# Flame detectors voted one-out-of-three at a silane pad: average failure probability with common cause

## Problem

Three identical flame detectors watch a silane supply pad. A flame at the pad is a *demand*, and the interlock closes the supply valve if at least one detector signals it. I call a group $M$-out-of-$N$, written MooN, when a trip needs signals from at least $M$ of its $N$ detectors, with $1\le M\le N$. The pad therefore has a 1oo3 group.

A *dangerous undetected failure* leaves a detector unable to signal and stays hidden until the next proof test. I want $\mathrm{PFD}_{\mathrm{avg}}$, the average probability of failure on demand: the probability that the group is unable to trip, averaged over time.

The failure rate and the common-cause fraction below are assumed parameters of a model detector, so all numerical results belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Dangerous undetected failure rate of one detector | $\lambda$ | 2 × 10⁻⁶ h⁻¹ | assumed |
| Fraction of that rate due to a common cause | $\beta$ | 0.05 | assumed |
| Proof-test interval | $T$ | 8760 h | given |
| Largest allowed average failure probability of the group | $P_{\mathrm t}$ | 2 × 10⁻⁴ | given |

I work with four premises.

1. Each detector fails on its own at the constant rate $(1-\beta)\lambda$, independently of the others.
2. A common-cause event occurs at the constant rate $\beta\lambda$, independently of the individual failures, and disables all $N$ detectors at once. Neither $\lambda$ nor $\beta$ depends on $M$ or $N$.
3. All detectors are tested together at intervals $T$. The test takes no time and restores every failed detector. Nothing is repaired between tests.
4. A demand is independent of the detector states and equally likely at any moment of the interval. Every working detector signals the flame. The voting logic and the valve lie outside the group whose failure probability I calculate.

The tasks are:

**(a)** Derive $\mathrm{PFD}_{\mathrm{avg}}$ of an MooN group for small $\lambda T$, with a bound on the error.

**(b)** Evaluate it for the 1oo3 group and compare it with the value for $\beta=0$.

**(c)** Find the lowest value that added detectors can approach, and compare 1oo1, 1oo2, 2oo3, 1oo3 and 1oo4.

**(d)** Decide whether added detectors can meet the target. Find a test interval, and separately a common-cause fraction, with which three detectors meet it.

## Solution

### (a) From failure rates to the average probability

**One detector.** Each test returns the group to the same state, so I need to follow one interval, $0\le t\le T$. For a process of constant rate $\kappa$, the probability $S$ that no event has yet occurred obeys $dS/dt=-\kappa S$ with $S(0)=1$, so $S=e^{-\kappa t}$.

With $\lambda$ in h⁻¹ and times in h, I define the pure numbers

$$\tau=\frac{t}{T},\qquad x=(1-\beta)\lambda T,\qquad y=\beta\lambda T .$$

The probability $q$ that a given detector has had an individual failure, and the probability $p$ that a common-cause event has occurred, are then

$$q=1-e^{-x\tau},\qquad p=1-e^{-y\tau}. \tag{1}$$

A detector works if neither has happened, which has probability $(1-q)(1-p)=e^{-\lambda t}$. Its total failure rate is thus $\lambda$ for any $\beta$.

**The vote.** The group is unable to trip when at most $M-1$ detectors work, that is, when the number of failed detectors is at least

$$r=N-M+1 .$$

By premise 1 the number of individual failures is binomially distributed. The probability of $r$ or more is

$$G=\sum_{k=r}^{N}\binom{N}{k}q^k(1-q)^{N-k}. \tag{2}$$

I split the failure of the group into two mutually exclusive cases: a common-cause event has occurred, or none has occurred and at least $r$ detectors have failed individually. By premise 2 the second case has probability $(1-p)G$. By premise 4 all moments of the interval have equal weight. The failure probability $U$ at a given moment and its average are therefore

$$U(\tau)=p+(1-p)\,G,\qquad \mathrm{PFD}_{\mathrm{avg}}=\int_0^1U(\tau)\,d\tau . \tag{3}$$

I call (3) the full average, since it contains no expansion.

**Small $\lambda T$.** I keep the leading term of each case. From (1), $q\approx x\tau$ and $p\approx y\tau$. The lowest power of $q$ in (2) comes from $k=r$, and the factors $1-q$ and $1-p$ tend to 1. This gives

$$U(\tau)\approx\binom{N}{r}(x\tau)^r+y\tau . \tag{4}$$

The integral of $\tau^r$ from 0 to 1 is $1/(r+1)$, and that of $\tau$ is $1/2$. Writing $A$ for the average of (4), I obtain

$$\boxed{\mathrm{PFD}_{\mathrm{avg}}\approx A=\binom{N}{r}\frac{[(1-\beta)\lambda T]^r}{r+1}+\frac{\beta\lambda T}{2}} \tag{5}$$

I call the first term the independent term and the second the common-cause term.

**Error bound.** For $u\ge0$,

$$u\,e^{-u/2}\le 1-e^{-u}\le u . \tag{6}$$

The right inequality holds because $1-e^{-u}$ is the integral, from 0 to $u$, of an exponential that does not exceed 1. The left one follows from $1-e^{-u}=2e^{-u/2}\sinh(u/2)$ and $\sinh(u/2)\ge u/2$.

For an upper bound I note that at least $r$ detectors have failed individually when some set of $r$ detectors has done so. There are $\binom{N}{r}$ such sets, each with probability $q^r$. The probability of a union does not exceed the sum of the probabilities, so $G\le\binom{N}{r}q^r$. With (6) and $1-p\le1$, the right side of (4) is an upper bound on $U$.

For a lower bound I keep the term $k=r$ of (2) and drop the others, none of which is negative. The left side of (6) then gives

$$U\ge y\tau\,e^{-y\tau/2}+\binom{N}{r}(x\tau)^r\,e^{-[y+(N-r/2)x]\tau}.$$

Since $\tau\le1$, both exponentials are at least $e^{-\delta}$, with $\delta$ as defined below. Integration yields

$$e^{-\delta}A\le \mathrm{PFD}_{\mathrm{avg}}\le A,\qquad \delta=\left(N-\frac r2\right)x+y\le N\lambda T . \tag{7}$$

Under premises 1 to 4, formula (5) thus does not underestimate the failure probability, and $N\lambda T\ll1$ is sufficient for its relative error to be small.

### (b) The three detectors at the pad

Here $N=3$ and $M=1$, so $r=3$ and the binomial coefficient is 1. Formula (5) becomes

$$A=\frac{[(1-\beta)\lambda T]^3}{4}+\frac{\beta\lambda T}{2}. \tag{8}$$

The hours cancel in each product of a rate and a time:

- $\lambda T$ = (2 × 10⁻⁶ h⁻¹)(8760 h) = 0.01752
- $x$ = (1.90 × 10⁻⁶ h⁻¹)(8760 h) = 0.01664
- $y$ = (1.00 × 10⁻⁷ h⁻¹)(8760 h) = 8.76 × 10⁻⁴

The independent term is $x^3/4$ = 1.15 × 10⁻⁶ and the common-cause term is $y/2$ = 4.38 × 10⁻⁴. Their sum is

**$\mathrm{PFD}_{\mathrm{avg}}\approx$ 4.39 × 10⁻⁴.**

The common-cause term supplies 99.7 % of this. The expected time per interval during which the group is unable to trip is $T\cdot\mathrm{PFD}_{\mathrm{avg}}\approx$ 3.85 h.

With $\delta$ = 0.0258, the bound (7) places the full average between 4.279 × 10⁻⁴ and 4.392 × 10⁻⁴. I can also integrate (3) directly. For 1oo3, $G=q^3$, and expanding the cube gives

$$U=1-3e^{-(x+y)\tau}+3e^{-(2x+y)\tau}-e^{-(3x+y)\tau}.$$

With the abbreviation

$$g(z)=\int_0^1e^{-z\tau}\,d\tau=\frac{1-e^{-z}}{z},$$

the average is

$$\mathrm{PFD}_{\mathrm{avg}}=1-3g(x+y)+3g(2x+y)-g(3x+y). \tag{9}$$

This equals 4.3900 × 10⁻⁴, against 4.3915 × 10⁻⁴ from (8). The short formula is high by 0.034 %.

For $\beta=0$ at the same total rate, (8) gives $(\lambda T)^3/4$ = 1.34 × 10⁻⁶. Leaving out the common cause would make me underestimate the failure probability by a factor of 327.

### (c) The floor

Because $(1-p)G\ge0$ in (3), I have $U\ge p$ for every $M$ and $N$. Averaging over the interval gives

$$\mathrm{PFD}_{\mathrm{avg}}\ge P_{\mathrm{floor}}=1-g(y)\approx\frac{\beta\lambda T}{2}, \tag{10}$$

where the last form is the leading term in $y$. By premise 2 this floor contains neither $M$ nor $N$. Its value here is $P_{\mathrm{floor}}$ = 4.3787 × 10⁻⁴.

Added detectors bring the group arbitrarily close to the floor. At fixed $M$ I have $\binom{N}{r}=\binom{N}{M-1}\le N^{M-1}$, and throughout the interval $q\le q_T=1-e^{-x}<1$. Hence

$$0\le \mathrm{PFD}_{\mathrm{avg}}-P_{\mathrm{floor}}\le N^{M-1}\,q_T^{\,N-M+1},$$

and the right side tends to zero as $N\to\infty$.

To see which term of (5) controls a given group, I take the ratio of the independent term to the common-cause term, for $\beta>0$:

$$\rho=\frac{2}{r+1}\binom{N}{r}\frac{(1-\beta)^r}{\beta}\,(\lambda T)^{r-1}. \tag{11}$$

For $r=1$ the group tolerates no failure, and $\rho=N(1-\beta)/\beta$ does not depend on $T$. For $r>1$, $\rho$ tends to zero with $\lambda T$, so a redundant group approaches the floor in relative terms as the test interval is shortened.

For the pad, $\rho$ = 0.00263. The two terms would be equal at $(1-\beta)^3(\lambda T)^2=2\beta$, whose root is $\beta$ = 1.53 × 10⁻⁴. Since $\rho$ decreases with $\beta$, the common-cause term is the larger one for any fraction above this value.

In the table, every row has the same common-cause term, 4.38 × 10⁻⁴. The last column comes from (3).

| Voting | $r$ | Independent term | Its value | Formula (5) | Full average |
|---|---|---|---|---|---|
| 1oo1 | 1 | $x/2$ | 0.00832 | 0.0087600 | 0.0087091 |
| 1oo2 | 2 | $x^2/3$ | 9.23 × 10⁻⁵ | 5.3034 × 10⁻⁴ | 5.2901 × 10⁻⁴ |
| 2oo3 | 2 | $x^2$ | 2.77 × 10⁻⁴ | 7.1502 × 10⁻⁴ | 7.0903 × 10⁻⁴ |
| 1oo3 | 3 | $x^3/4$ | 1.15 × 10⁻⁶ | 4.3915 × 10⁻⁴ | 4.3900 × 10⁻⁴ |
| 1oo4 | 4 | $x^4/5$ | 1.53 × 10⁻⁸ | 4.3802 × 10⁻⁴ | 4.3789 × 10⁻⁴ |

Reading the full averages for $M=1$, I find that the second detector lowers the failure probability by a factor of 16.5, and the third by a further factor of 1.21. Any number of detectors beyond the third can remove at most 0.26 % of what remains. Voting the same three detectors 2oo3 raises the failure probability by a factor of 1.62 over 1oo3.

### (d) Meeting the target

The floor exceeds the target $P_{\mathrm t}$ = 2 × 10⁻⁴ by a factor of 2.19. By (10), **no number of detectors and no choice of $M$ meets the target** at the stated $\lambda$, $\beta$ and $T$. I have to lower the product $\beta\lambda T$. Since $A$ is an upper bound by (7), the condition $A\le P_{\mathrm t}$ is sufficient.

**Shorter test interval.** I hold $\lambda$ and $\beta$ fixed. The common-cause term alone reaches the target at

$T_0=2P_{\mathrm t}/(\beta\lambda)$ = 2 × 2 × 10⁻⁴ / (1.00 × 10⁻⁷ h⁻¹) = 4000 h.

Both terms of (8) increase with $T$, so $A=P_{\mathrm t}$ has a single positive root, which lies below $T_0$. Solving numerically, I get

**$T_*$ = 3998 h,**

and any interval up to $T_*$ meets the target. Halving the original interval to 4380 h is not enough, because the floor is then still 2.19 × 10⁻⁴. A quarter of the original interval, 2190 h, gives $A$ = 1.10 × 10⁻⁴ and meets the target.

**Smaller common-cause fraction.** I return to $T$ = 8760 h and vary $\beta$ at fixed $\lambda$. From (8),

$$\frac{\partial A}{\partial\beta}=\frac{\lambda T}{2}-\frac34(1-\beta)^2(\lambda T)^3 .$$

This is positive for all $0\le\beta\le1$ when $(\lambda T)^2<2/3$, which the data satisfy. The equation $A=P_{\mathrm t}$ therefore has a single root in that range, and I find

**$\beta_*$ = 0.02269.**

The three model detectors meet the target at the original test interval if the common-cause fraction is lowered from the assumed 0.05 to $\beta_*$ or less.

Compared with the floor $\beta\lambda T/2$, the 1oo1, 2oo3, 1oo2 and 1oo3 groups lie far higher at small $\beta$, where each levels off at its independent term, as the plot of formula (5) against $\beta$ shows for fixed $\lambda$ = 2 × 10⁻⁶ h⁻¹ and $T$ = 8760 h. Above $\beta$ = 1.53 × 10⁻⁴, where its two terms are equal, the 1oo3 curve approaches the floor, and it crosses the target almost where the floor does, at $\beta_*$ = 0.02269. At the assumed $\beta$ = 0.05 the three redundant groups have crowded close to the floor, which is already above the target.

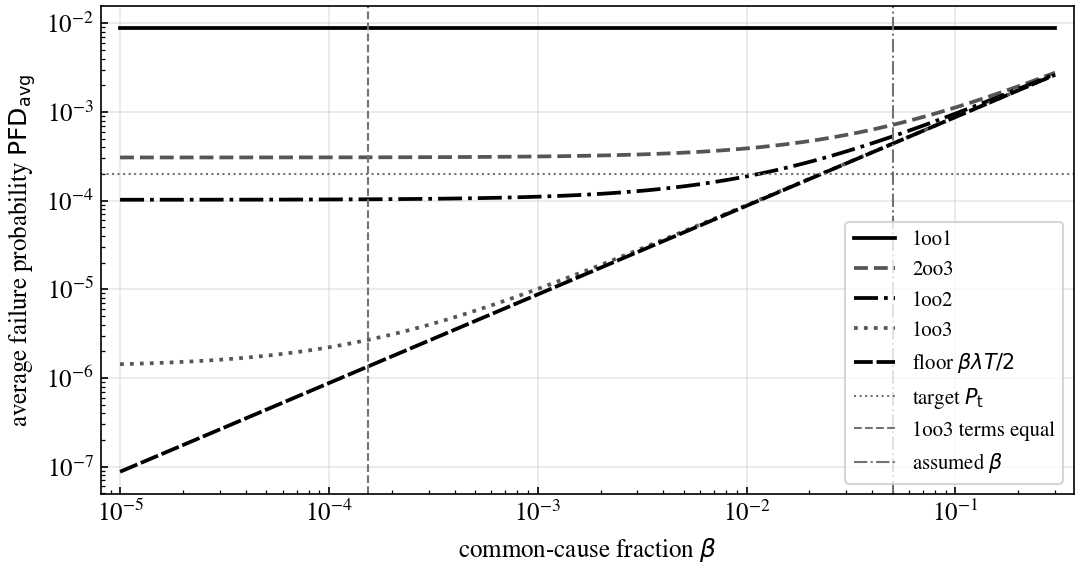

